How is the closed formula for Clebsch-Gordan coefficients derived, and how do I use it for the hyperfine states of Ho³⁺ in LiYF₄?

I want to couple an electronic angular momentum J = 8 to a nuclear spin I = 7/2, the values I take for Ho³⁺ in LiYF₄. For this I need ⟨j₁m₁ j₂m₂|JM⟩ for arbitrary arguments, so I would like to derive the van der Waerden-Racah formula with its normalisation and sign. Where do the alternating sum and its six factorials come from? In what sense is the formula symmetric? And once I have the coefficients, how do I find out whether the total angular momentum F still labels the hyperfine states when a crystal field singles out an axis?

Answer

Write the states as polynomials; a Clebsch-Gordan coefficient then becomes a coefficient in a product of three binomial expansions. Problems 1 to 5 derive the formula, Problem 6 gives its symmetry, and Problems 7 to 9 apply it to a model of your ion.

Angular momenta are measured in units of ħ. The phases are those of Condon and Shortley: the matrix elements of the raising and lowering operators are real and non-negative, and the coefficient ⟨j₁ j₁, j₂ J−j₁|J J⟩ is positive. The symbol C(a, b) is the binomial coefficient a!/[b!(a−b)!], taken to be zero for b < 0 or b > a.

Problem 1. One angular momentum as a space of polynomials

Let the monomials x^a y^b be orthogonal, with squared norm a! b!. For 2j a non-negative integer and m = −j, …, j define

|j m⟩ = x^(j+m) y^(j−m) / √[(j+m)!(j−m)!].   (1)

Show that these states form a standard multiplet under

J₊ = x ∂/∂y,   J₋ = y ∂/∂x,   Jz = ½(x ∂/∂x − y ∂/∂y).

Solution. The states (1) are orthonormal by the choice of norm, and they span the homogeneous polynomials of degree 2j. The operator Jz multiplies a monomial by half the difference of its exponents, which is m. The operator J₊ brings down a factor j−m and turns one y into an x, while J₋ brings down j+m and turns one x into a y. Restoring the normalisation of the new monomial gives

J₊|j m⟩ = √[(j−m)(j+m+1)] |j, m+1⟩,
J₋|j m⟩ = √[(j+m)(j−m+1)] |j, m−1⟩.   (2)

These are the angular momentum matrices in the stated phase convention.

For two angular momenta take two pairs of variables, (x₁, y₁) and (x₂, y₂). The product states |j₁m₁⟩|j₂m₂⟩ span the polynomials of degree 2j₁ in the first pair and 2j₂ in the second. Each component of the total angular momentum is the sum of the operators for the two pairs.

Problem 2. The top state of each multiplet

Put w = x₁y₂ − y₁x₂ and

n = j₁+j₂−J,   p = j₁−j₂+J,   q = j₂−j₁+J.

Show that, when n, p and q are non-negative integers,

Ψ = w^n x₁^p x₂^q   (3)

is a state of total angular momentum J with M = J. Show also that the multiplets generated by these states fill the product space.

Solution. The degree of Ψ is n+p = 2j₁ in the first pair and n+q = 2j₂ in the second, so Ψ lies in the product space. The total operators give

J₊w = −x₁x₂ + x₁x₂ = 0,   J₋w = y₁y₂ − y₁y₂ = 0,   Jz w = 0.

They are first-order differential operators and obey the product rule, so they pass through any power of w. The remaining factor x₁^p x₂^q contains no y and is annihilated by J₊. Its Jz eigenvalue is (p+q)/2 = J. The square of the total angular momentum is J₋J₊ + Jz(Jz+1), and it therefore has the eigenvalue J(J+1) on Ψ.

The conditions on n, p and q allow J = |j₁−j₂|, …, j₁+j₂ in unit steps. Multiplets with different J are orthogonal, since they belong to different eigenvalues of a Hermitian operator. For j₁ ≥ j₂ there are 2j₂+1 of them, and their dimensions 2J+1 form an arithmetic progression with mean 2j₁+1. Together they hold (2j₁+1)(2j₂+1) states, the dimension of the product space. The case j₂ > j₁ follows by exchanging the labels. Each allowed J thus occurs once.

Problem 3. Norm and sign of the top state

Find the norm N of Ψ, and decide the sign in |J J⟩ = ±Ψ/N.

Solution. The binomial theorem applied to w^n gives

Ψ = Σₖ (−1)^k C(n, k) x₁^(p+n−k) y₁^k x₂^(q+k) y₂^(n−k),

with k = 0, …, n. Different k give orthogonal monomials, so

N² = Σₖ C(n, k)² (p+n−k)! k! (q+k)! (n−k)!
= (n!)² p! q! Σₖ C(p+n−k, n−k) C(q+k, k).

To do the last sum, use the series (1−z)^(−p−1) = Σₐ C(p+a, a) z^a for |z| < 1, and the same series with q in place of p. The sum is the coefficient of z^n in their product (1−z)^(−p−q−2), which is C(p+q+n+1, n). With p+q = 2J and n+p+q = j₁+j₂+J this gives

N² = n! p! q! (j₁+j₂+J+1)! / (2J+1)!.   (4)

The term k = 0 contains x₁^(2j₁), so it is the term with m₁ = j₁. Its coefficient is positive, and the phase convention requires |J J⟩ = +Ψ/N.

Problem 4. All values of M at once

Apply exp(tJ₋) to the top state and obtain |J M⟩ as the coefficient of a power of t.

Solution. Evaluate the action in two ways. First, by (2), the step from M = J−ℓ to M = J−ℓ−1 carries the factor √[(2J−ℓ)(ℓ+1)]. Multiplying the factors of the first ℓ steps gives

(J₋)^ℓ |J J⟩ = √[ℓ! (2J)!/(2J−ℓ)!] |J, J−ℓ⟩.

The exponential series divides this by ℓ!, so that

exp(tJ₋)|J J⟩ = Σ t^(J−M) √[(2J)!/((J+M)!(J−M)!)] |J M⟩,

summed over M = −J, …, J.

Second, J₋ = y₁ ∂/∂x₁ + y₂ ∂/∂x₂. By Taylor's theorem its exponential replaces x₁ by x₁+ty₁ and x₂ by x₂+ty₂ in any polynomial. This substitution leaves w unchanged, because the two terms ty₁y₂ cancel. Hence Ψ goes over into

G(t) = w^n (x₁+ty₁)^p (x₂+ty₂)^q.   (5)

Comparing powers of t in the two results gives

|J M⟩ = (1/N) √[(J+M)!(J−M)!/(2J)!] × [coefficient of t^(J−M) in G].   (6)

Problem 5. The van der Waerden-Racah formula

Extract ⟨j₁m₁ j₂m₂|JM⟩ from (6).

Solution. Expand the three factors of (5). Choose the term −y₁x₂ from k of the n factors w, the term ty₁ from u of the p factors, and the term ty₂ from v of the q factors. This choice contributes

(−1)^k C(n, k) C(p, u) C(q, v) t^(u+v) x₁^(n−k+p−u) y₁^(k+u) x₂^(k+q−v) y₂^(n−k+v).

The product state with projections m₁ and m₂ has y₁ to the power j₁−m₁ and x₂ to the power j₂+m₂. The other two exponents then follow from the degrees. These two conditions fix u and v for each k:

u = j₁−m₁−k,   p−u = J−j₂+m₁+k,
q−v = j₂+m₂−k,   v = J−j₁−m₂+k.

The power of t is u+v = J−m₁−m₂, so the coefficient vanishes unless M = m₁+m₂. For M = m₁+m₂, using C(q, v) = C(q, q−v), the monomial appears with the integer coefficient

T = Σₖ (−1)^k C(n, k) C(p, j₁−m₁−k) C(q, j₂+m₂−k).   (7)

By (1), the monomial equals the normalised product state times √[(j₁+m₁)!(j₁−m₁)!(j₂+m₂)!(j₂−m₂)!]. Collect these factorials with the two in (6) by defining

Q = (j₁+m₁)!(j₁−m₁)!(j₂+m₂)!(j₂−m₂)!(J+M)!(J−M)!.

The Clebsch-Gordan coefficient is then T√Q/[N√((2J)!)]. Inserting (4), with (2J+1)!/(2J)! = 2J+1, gives

⟨j₁m₁ j₂m₂|JM⟩ = T √[(2J+1) Q / (n! p! q! (j₁+j₂+J+1)!)].   (8)

Now write out the binomial coefficients in (7). Their numerators n! p! q! come out of the sum, and each of the three leaves two factorials in the denominator. The result is the van der Waerden-Racah formula:

⟨j₁m₁ j₂m₂|JM⟩ = √(2J+1) · D · √Q · S,   (9)

D² = (j₁+j₂−J)! (j₁−j₂+J)! (j₂−j₁+J)! / (j₁+j₂+J+1)!,

S = Σₖ (−1)^k / [k! (j₁+j₂−J−k)! (j₁−m₁−k)! (j₂+m₂−k)! (J−j₂+m₁+k)! (J−j₁−m₂+k)!].

Here D is the positive root, and k runs over the integers for which all six arguments are non-negative. The formula holds for M = m₁+m₂ and for the values of J found in Problem 2. The alternating sign comes from the minus sign in w. All coefficients are real, so the unitary matrix that connects the two bases is orthogonal.

Problem 6. The symmetry

Put j₃ = J and m₃ = −M, and define the 3j symbol by

(j₁ j₂ j₃; m₁ m₂ m₃) = (−1)^(j₁−j₂−m₃) ⟨j₁m₁ j₂m₂|j₃, −m₃⟩ / √(2j₃+1).

Find a polynomial that generates these symbols and treats the three angular momenta alike. Deduce how the symbol behaves under permutations of its columns and under reversal of all m.

Solution. Introduce a third pair (x₃, y₃) and the three brackets

w₁₂ = x₁y₂ − y₁x₂,   w₂₃ = x₂y₃ − y₂x₃,   w₃₁ = x₃y₁ − y₃x₁.

Consider W = w₁₂^n w₂₃^q w₃₁^p. The exponent of each bracket is the sum of the two j that it names minus the third.

With t = −x₃/y₃ we have w₂₃ = y₃(x₂+ty₂) and w₃₁ = −y₃(x₁+ty₁), so W = (−1)^p y₃^(2J) G(t). The power t^(J−M) in G therefore turns into

(−1)^(p+J−M) x₃^(J−M) y₃^(J+M) = (−1)^(p+J−M) √[(J+M)!(J−M)!] |j₃m₃⟩.

The exponent p+J−M differs from j₁−j₂−m₃ by the even number 2(J−M). The coefficient of |j₁m₁⟩|j₂m₂⟩|j₃m₃⟩ in W is thus (−1)^(j₁−j₂−m₃) T√Q. Comparison with (8) gives

W / √[n! p! q! (j₁+j₂+j₃+1)!] = Σ (j₁ j₂ j₃; m₁ m₂ m₃) |j₁m₁⟩|j₂m₂⟩|j₃m₃⟩,   (10)

summed over all projections with m₁+m₂+m₃ = 0.

The denominator on the left is unchanged by any permutation of the three j. A cyclic permutation of the labels carries the brackets, with their exponents, into one another and leaves W unchanged. An exchange of two labels also reverses the sign of every bracket, which multiplies W by (−1)^(n+p+q) = (−1)^(j₁+j₂+j₃). Exchanging x with y in all three pairs reverses every m and again reverses every bracket.

The 3j symbol is therefore invariant under cyclic permutations of its columns. It acquires the factor (−1)^(j₁+j₂+j₃) under an exchange of two columns, and the same factor under reversal of all m. Converting the last statement back with the definition of the symbol gives

⟨j₁ −m₁, j₂ −m₂|J, −M⟩ = (−1)^(j₁+j₂−J) ⟨j₁m₁ j₂m₂|JM⟩.   (11)

Problem 7. Hyperfine states for J = 8 and I = 7/2

Model the ion by one electronic multiplet with j₁ = 8 and a nuclear spin j₂ = 7/2. From here on J denotes the electronic operator and I the nuclear one, and F = J + I takes the place of the total angular momentum in the formulas above. Product states are written |m₁, m₂⟩, with the electronic projection first. Assume the Hamiltonian

H = A J·I − B Jz²,   A > 0, B ≥ 0.   (12)

The first term is an isotropic hyperfine coupling, and the second is an assumed axial crystal field. All results below belong to this model and are not claimed as properties of Ho³⁺ in LiYF₄.

For B = 0, find the levels and all eigenstates with M = 9/2. Evaluate the amplitude of |6, −3/2⟩ in the state with F = 13/2.

Solution. By Problem 2 the 136 product states form eight multiplets, F = 9/2, 11/2, …, 23/2. Since 2 J·I = F² − J² − I² as operators, their energies are

E(F) = (A/2)[F(F+1) − 8·9 − (7/2)(9/2)],   (13)

and neighbouring levels are separated by E(F) − E(F−1) = AF.

Each multiplet has one state with M = 9/2. Number the product states of this block by r and the coupled states by s, both running from 0 to 7:

m₁ = 8−r,   m₂ = r−7/2,   F = 9/2+s.

Then n = 7−s, p = 9+s, q = s and j₁+j₂+F+1 = 17+s. Also Q = (16−r)! (r!)² (7−r)! (9+s)! s!, whose last two factors cancel p! q! in (8). The amplitude of product state r in coupled state s is

U(r, s) = T(r, s) r! √[(10+2s)(16−r)!(7−r)! / ((7−s)!(17+s)!)],   (14)

T(r, s) = Σₖ (−1)^k C(7−s, k) C(9+s, r−k) C(s, r−k).

The eight columns of U are the required eigenstates.

The amplitude asked for has r = s = 2, and the terms k = 0, 1, 2 contribute:

T(2, 2) = C(11, 2) − C(5, 1) C(11, 1) C(2, 1) + C(5, 2)
= 55 − 110 + 10 = -45.

The factor multiplying it in (14) is 2√(14·14!/19!) = 0.006335, so

⟨8 6, 7/2 −3/2|13/2 9/2⟩ = −0.2851.

Problem 8. The limit of a strong axial field

For B > 0, find the lowest group of levels to first order in A. Resolve the lowest of these states into states of definite F.

Solution. For A = 0 the lowest level has m₁ = ±8 and energy −64B. It holds 16 states, because m₂ is free. In

J·I = Jz Iz + ½(J₊I₋ + J₋I₊)

the ladder terms change m₁ by one unit, so they have no matrix elements within this level. First-order degenerate perturbation theory gives the energies −64B + A m₁m₂. These form eight equally spaced levels with spacing 8A, each containing the pair |8, m₂⟩ and |−8, −m₂⟩. The lowest pair is |8, −7/2⟩ and |−8, 7/2⟩, at −64B − 28A.

The state |8, −7/2⟩ is row r = 0 of (14). The sum T(0, s) reduces to its term k = 0, which equals 1. The probability of finding the total angular momentum F is therefore

P(F) = U(0, s)² = (2F+1) · 16! · 7! / [(23/2−F)! (F+25/2)!].   (15)

In particular P(9/2) = 10/17. By (11) the state |−8, 7/2⟩ has the same probabilities.

Three sums check (15) without the use of the coupling formula. Normalisation requires Σ P(F) = 1. Next, (2) gives

J·I |8, −7/2⟩ = −28 |8, −7/2⟩ + 2√7 |7, −5/2⟩.

The operator A J·I thus has mean −28A and variance 28A² in this state. Its eigenvalues are the E(F), so

Σ P(F) E(F) = −28A,   Σ P(F) [E(F) + 28A]² = 28A².

Summing (13) and (15) over the eight values of F reproduces all three results.

Problem 9. Does F still label the states?

Take the assumed values A/h = 1 GHz and B/h = 10 GHz, where h is Planck's constant. Find the lowest eigenstate of (12) with M = 9/2, and give its composition in both bases.

Solution. Both terms of H commute with Fz, so the block M = 9/2 can be diagonalised on its own. The hyperfine term is diagonal in the coupled basis and the axial term in the product basis. Transforming the axial term with (14) gives the 8 × 8 matrix

H(s, s′) = E(F) δ(s, s′) − B Σᵣ U(r, s) (8−r)² U(r, s′),   (16)

where δ is the Kronecker symbol. In the product basis, (2) gives the same operator as a symmetric tridiagonal matrix with the elements

diagonal: A(8−r)(r−7/2) − B(8−r)²,
between r and r+1: (A/2)(r+1) √[(16−r)(7−r)].

This second matrix contains no Clebsch-Gordan coefficient. Numerical diagonalisation gives the same eight eigenvalues for both, which checks (14).

The lowest eigenvalue is E/h = -668.175 GHz. It lies 0.175 GHz below the first-order value of Problem 8, which is -668.000 GHz.

Let g(s) be the components of its normalised eigenvector in the coupled basis. The table lists the levels (13) for B = 0, the probabilities (15) for the pure state |8, −7/2⟩, and the probabilities g(s)² at the assumed A and B.

F        E(F)/h in GHz     P(F)        g(s)²
9/2      -31.5             0.588       0.614
11/2     -26.0             0.275       0.267
13/2     -19.5             0.101       0.0904
15/2     -12.0             0.0289      0.0235
17/2     -3.5              0.00619     0.00451
19/2     6.0               9.38 × 10⁻⁴     6.05 × 10⁻⁴
21/2     16.5              8.97 × 10⁻⁵     5.07 × 10⁻⁵
23/2     28.0              4.08 × 10⁻⁶     1.99 × 10⁻⁶

Transforming back, the amplitude of |8, −7/2⟩ in this eigenstate is Σₛ U(0, s) g(s), and its square is 0.9989.

For M = −9/2, relation (11) multiplies column s of U by (−1)^(7−s) and leaves m₁² unchanged. The matrix (16) is then multiplied element by element by (−1)^(s+s′), which amounts to a change of sign of basis vectors. The eigenvalues and the probabilities g(s)² stay the same, so the state has a degenerate partner dominated by |−8, 7/2⟩.

For B = 0 the lowest state of the block has F = 9/2 with probability 1. At the assumed axial field that probability is 0.614, and more than a third of the weight lies in the other seven multiplets. In this model F therefore no longer labels the state, whereas the product label m₁ = 8, m₂ = −7/2 accounts for 99.89 percent of it.

The probability of finding F = 9/2 in the lowest state with M = 9/2 is plotted against B/h at fixed A/h = 1 GHz, together with the probability of finding the product state |8, −7/2⟩. As the axial field grows, the first falls from 1 towards P(9/2) = 0.588, while the second rises from that same value towards 1. The two labels thus exchange roles smoothly, and the assumed B/h = 10 GHz lies well on the side where the product label describes the state.

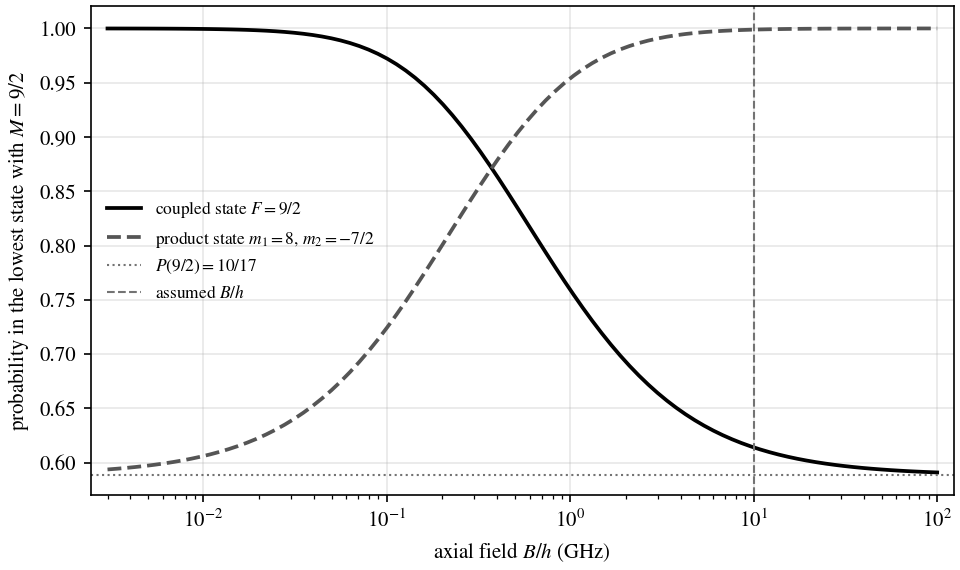

